# Optimum speed of a reciprocating linear spatial ALD reactor

A wafer that shuttles under a spatial ALD head spends its time in two ways: crossing the head and turning round. A higher speed shortens the crossing and lengthens the turn, so the pass time has a minimum. The surface reactions set a separate upper limit on the speed, because each surface point must stay under each reactant zone long enough to saturate. This tutorial derives both speeds, combines them into one rule, and extends the rule to a head whose zone lengths can still be chosen.

## 1. Premises and conventions

**Geometry.** The head is fixed and occupies $0\le x\le H$ along the direction of travel. The wafer has diameter $D$ and moves along $x$. The head contains, in order,

purge – O – purge – M – purge – O – purge,

where M is the zone of the metal precursor and O a zone of the oxygen source. For Al2O3, M supplies the aluminium. With zone lengths $L_M$ and $L_O$ and purge length $L_P$,

$$H=L_M+2L_O+4L_P .$$

**Motion.** The speed has the constant value $U$ while any part of the wafer is under the head. The magnitude of the acceleration cannot exceed $a$. The acceleration can be switched instantly, and there is no pause at the ends.

**Gas.** The purge zones keep the reactants apart at every speed considered. Conditions inside a reactant zone are uniform, steady and independent of $U$. Outside the head the wafer meets inert gas.

**Surface.** Each half-reaction converts its sites by a first-order law with time constant $\tau_M$ or $\tau_O$. Each passage through a reactant zone must leave at most a fraction $\rho$ of the sites unconverted, with $0<\rho<1$.

**Growth.** A pass that meets this requirement adds a thickness $g$, which does not depend on $U$.

One pass means one crossing of the head together with one reversal. The head is symmetric, so a surface point meets O, M, O in either direction. Each pass therefore contains one M exposure, and an O exposure follows it before the next M exposure. This is one ALD cycle per pass.

## 2. The length travelled at constant speed

Consider a crossing towards positive $x$, and let $X$ be the position of the wafer's leading edge. The wafer then extends from $X-D$ to $X$.

- The leading edge enters the head at $X=0$.
- The trailing edge leaves the head when $X-D=H$, so at $X=H+D$.

Between these two positions some part of the wafer is under the head, and the speed must be $U$. The shortest constant-speed travel that satisfies the premise is therefore

$$s=D+H .$$

Any additional constant-speed travel would add time without adding exposure, so this value of $s$ is used. The crossing takes

$$t_{\text{cross}}=\frac{s}{U}.$$

The crossing in the opposite direction has the same length by symmetry.

## 3. The time and space needed for a reversal

At the end of a crossing the velocity is $+U$, and the next crossing needs $-U$. The velocity must change by $2U$ in magnitude. If the reversal lasts $t_r$ and the acceleration never exceeds $a$ in magnitude, then

$$2U=\left|\int_0^{t_r}\frac{dv}{dt}\,dt\right|\le a\,t_r,
\qquad\text{so}\qquad t_r\ge\frac{2U}{a}.$$

Constant deceleration, $v(t)=U-at$, reaches this lower bound. It must also return the wafer to the place where the next crossing begins. The displacement over the whole reversal is

$$\int_0^{2U/a}(U-at)\,dt=\frac{2U^2}{a}-\frac{a}{2}\,\frac{4U^2}{a^2}=0 ,$$

so the wafer does return to that place, and the reversal time is

$$t_r=\frac{2U}{a}.$$

The wafer comes to rest halfway through, at $t=U/a$. Its overshoot at that moment is

$$\int_0^{U/a}(U-at)\,dt=\frac{U^2}{2a}.$$

The overshoot points away from the head, so the whole wafer stays in inert gas during the turn. With one overshoot at each end, the stage needs a stroke of

$$S=s+\frac{U^2}{a}.$$

## 4. The pass time, and why it is the quantity to minimise

Adding the crossing and the reversal gives the pass time

$$T(U)=\frac{s}{U}+\frac{2U}{a}.$$

A film of thickness $d$ needs $n=d/g$ passes, where $d$ is taken as a whole multiple of $g$. Suppose that the wafer starts from rest and finishes at rest. The process then contains

- $n$ crossings, which take $ns/U$;
- $n-1$ reversals between crossings, which take $(n-1)\,2U/a$;
- one initial acceleration and one final deceleration, which take $U/a$ each.

The last two terms together equal one reversal. The total is therefore

$$t_{\text{film}}=\frac{ns}{U}+(n-1)\frac{2U}{a}+\frac{2U}{a}=n\,T(U).$$

Since $n$ does not depend on $U$, the speed that minimises $T$ also minimises the deposition time of the film.

## 5. The mechanical optimum

Leave the surface reactions aside for the moment and let $U$ take any positive value. Setting the derivative to zero gives

$$\frac{dT}{dU}=-\frac{s}{U^2}+\frac{2}{a}=0
\qquad\Longrightarrow\qquad
U_m=\sqrt{\frac{as}{2}} .$$

At this speed the two parts of the pass take equal times:

$$\frac{s}{U_m}=\sqrt{\frac{2s}{a}},\qquad
\frac{2U_m}{a}=\sqrt{\frac{2s}{a}} .$$

Their sum is

$$T_m=2\sqrt{\frac{2s}{a}} .$$

To show that this is the global minimum, subtract $T_m$ from $T(U)$. From $s=2U_m^2/a$ it follows that $T_m=4U_m/a$, and

$$T(U)-T_m=\frac{2}{aU}\left(U_m^2+U^2-2UU_m\right)=\frac{2\,(U-U_m)^2}{aU}\ge 0 .$$

Equality holds at $U=U_m$ and at no other speed.

Dividing by $T_m=4U_m/a$ gives the cost of running at a different speed:

$$\frac{T(U)}{T_m}=\frac12\left(\frac{U}{U_m}+\frac{U_m}{U}\right).$$

Running at half the optimum speed and running at twice that speed therefore carry the same time penalty, a factor of 5/4.

The stroke at the mechanical optimum follows from $U_m^2/a=s/2$:

$$S_m=s+\frac{s}{2}=\frac{3s}{2}.$$

## 6. The limit set by saturation

Let $\theta$ be the converted fraction of the sites in one half-reaction. The first-order law is

$$\frac{d\theta}{dt}=\frac{1-\theta}{\tau}.$$

For a surface that enters the zone with $\theta=0$, separation of variables gives

$$\int_0^{\theta}\frac{d\theta'}{1-\theta'}=\frac{t}{\tau}
\qquad\Longrightarrow\qquad 1-\theta=e^{-t/\tau}.$$

The unconverted fraction falls to $\rho$ after the saturation time

$$t_{\text{sat}}=\tau\ln\frac{1}{\rho}.$$

If a surface enters with some sites already converted, $\theta_0>0$, its unconverted fraction after this time is $(1-\theta_0)\rho$, which is smaller than $\rho$. The same $t_{\text{sat}}$ is thus also sufficient for the first O zone of a pass, which from the second pass on meets a surface already converted by the last O zone of the previous pass.

Every wafer point moves at speed $U$ under the head, so it spends the time $L/U$ in a zone of length $L$. The requirement $L/U\ge t_{\text{sat}}$ becomes

$$U\le\frac{L}{t_{\text{sat}}}.$$

Both kinds of zone must satisfy it. With $t_M=\tau_M\ln(1/\rho)$ and $t_O=\tau_O\ln(1/\rho)$, the limit for the head is

$$U_{\text{sat}}=\min\left(\frac{L_M}{t_M},\,\frac{L_O}{t_O}\right).$$

The acceleration does not appear in this limit, and the saturation time does not appear in $U_m$. They are separate conditions.

## 7. Combining the two speeds

The task is now to minimise $T(U)$ over $0<U\le U_{\text{sat}}$.

**Case 1: $U_m\le U_{\text{sat}}$.** The global minimum is allowed, so the best speed is $U_m$.

**Case 2: $U_m>U_{\text{sat}}$.** Take two speeds $U_1<U_2\le U_m$. The difference of their pass times is

$$T(U_1)-T(U_2)=(U_2-U_1)\left(\frac{s}{U_1U_2}-\frac{2}{a}\right).$$

Because $U_1U_2<U_m^2=as/2$, the second bracket is positive. The pass time therefore falls as the speed rises towards $U_m$, and the best allowed speed is the highest one, $U_{\text{sat}}$.

Both cases are contained in

$$\boxed{U_{\text{opt}}=\min\left(\sqrt{\frac{as}{2}},\;U_{\text{sat}}\right),\qquad
T_{\text{opt}}=\frac{s}{U_{\text{opt}}}+\frac{2U_{\text{opt}}}{a}}$$

The changeover lies where $U_m=U_{\text{sat}}$, which corresponds to the acceleration

$$a_c=\frac{2U_{\text{sat}}^2}{s}.$$

For $a<a_c$ the stage sets the speed, and $T_{\text{opt}}$ is proportional to $a^{-1/2}$. For $a>a_c$ saturation sets the speed. A stronger drive then shortens the reversal, while the crossing time stays at $s/U_{\text{sat}}$.

## 8. Choosing the zone lengths together with the speed

So far the head was fixed. If its reactant zones can still be dimensioned, a longer zone permits a higher speed but also lengthens the travel. To separate the two effects, write

$$s=s_0+L_M+2L_O,\qquad s_0=D+4L_P ,$$

with $D$ and $L_P$ held fixed. The pass time is

$$T=\frac{s_0}{U}+\frac{L_M+2L_O}{U}+\frac{2U}{a}.$$

At a given speed, $T$ grows with each zone length. The best zones are therefore the shortest ones that still saturate:

$$L_M=U t_M,\qquad L_O=U t_O .$$

Inserting them gives

$$T=\frac{s_0}{U}+\frac{2U}{a}+t_M+2t_O .$$

The last two terms do not depend on $U$. The first two have the form treated in Section 5, with $s_0$ in place of $s$. Hence

$$U_d=\sqrt{\frac{as_0}{2}},\qquad
T_d=2\sqrt{\frac{2s_0}{a}}+t_M+2t_O .$$

The length that enters the design speed is the travel without the reactant zones. In the finished head the full travel $s_d=s_0+U_d(t_M+2t_O)$ exceeds $s_0$, so its mechanical optimum $\sqrt{as_d/2}$ lies above $U_d$. The saturation limit of this head equals $U_d$ by construction, and the rule of Section 7 returns $U_d$ as its best speed.

## 9. Numerical illustration: Al2O3 on a 150 mm wafer

The wafer diameter is 150 mm, the acceleration limit is 5 m/s², and the target film thickness is 20 nm. The remaining inputs are assumed parameters of a model reactor, so the results below belong to that model.

| Assumed parameter | Value |
|---|---|
| Metal precursor zone, $L_M$ | 20 mm |
| Each oxygen source zone, $L_O$ | 20 mm |
| Each purge zone, $L_P$ | 10 mm |
| Time constant, $\tau_M$ | 10 ms |
| Time constant, $\tau_O$ | 8 ms |
| Permitted unconverted fraction, $\rho$ | 0.01 |
| Growth per pass, $g$ | 0.1 nm |

**Travel.** The head length is $H=$ 100 mm, and the constant-speed travel is $s=D+H=$ 250 mm.

**Mechanical optimum.** The formulas of Section 5 give $U_m=$ 0.791 m/s and $T_m=$ 0.632 s.

**Saturation limit.** The saturation times are $t_M=$ 46.1 ms and $t_O=$ 36.8 ms. The corresponding speed limits are 0.434 m/s for the metal precursor zone and 0.543 m/s for the oxygen source zones. The metal precursor zone has the lower limit, so $U_{\text{sat}}=$ 0.434 m/s.

**Operating speed.** Since $U_{\text{sat}}<U_m$, saturation sets the speed, and $U_{\text{opt}}=$ 0.434 m/s. The crossing takes 0.576 s and the reversal 0.174 s. Together they give

$T_{\text{opt}}=$ 0.749 s,

which is 1.18 times the mechanical minimum. The stage needs a stroke of 288 mm. The changeover acceleration is $a_c=$ 1.51 m/s², below the available acceleration, in agreement with the choice of case.

The combination of the two speeds in Section 7 is illustrated here by the pass time $T(U)$ and its crossing and reversal parts, plotted against the speed for $s=$ 250 mm and $a=$ 5 m/s². The pass time has its minimum at $U_m$, where the two parts are equal. The saturation limit $U_{\text{sat}}$ lies to the left of this minimum, where $T$ still falls with speed, so the best allowed speed is the limit itself.

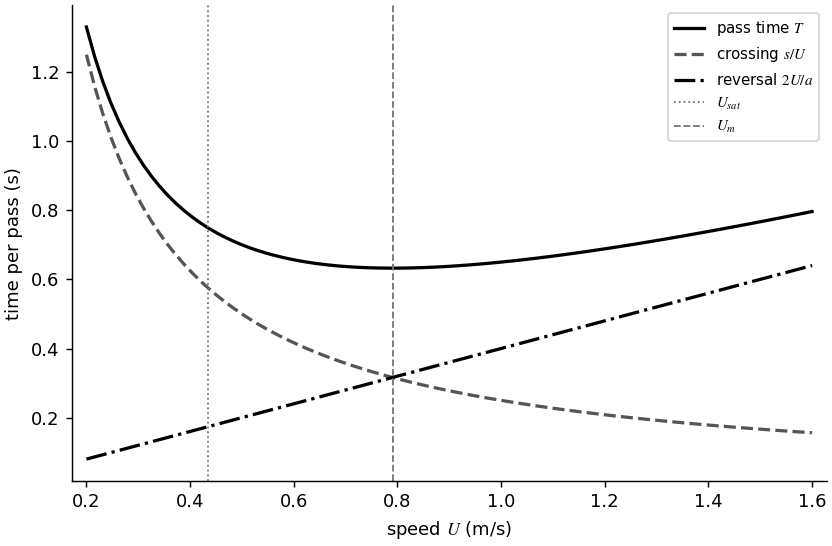

**Film time.** The film needs 200 passes and takes 150 s from rest to rest.

**Redimensioned head.** With the same purge zones and reaction times, $s_0=$ 190 mm. Section 8 then gives a speed $U_d=$ 0.689 m/s, a metal precursor zone of 31.7 mm and oxygen source zones of 25.4 mm each. The pass time becomes $T_d=$ 0.671 s, and the same film takes 134 s. In this model, longer reactant zones shorten the deposition even though they lengthen the travel, because they raise the speed at which the surface still saturates.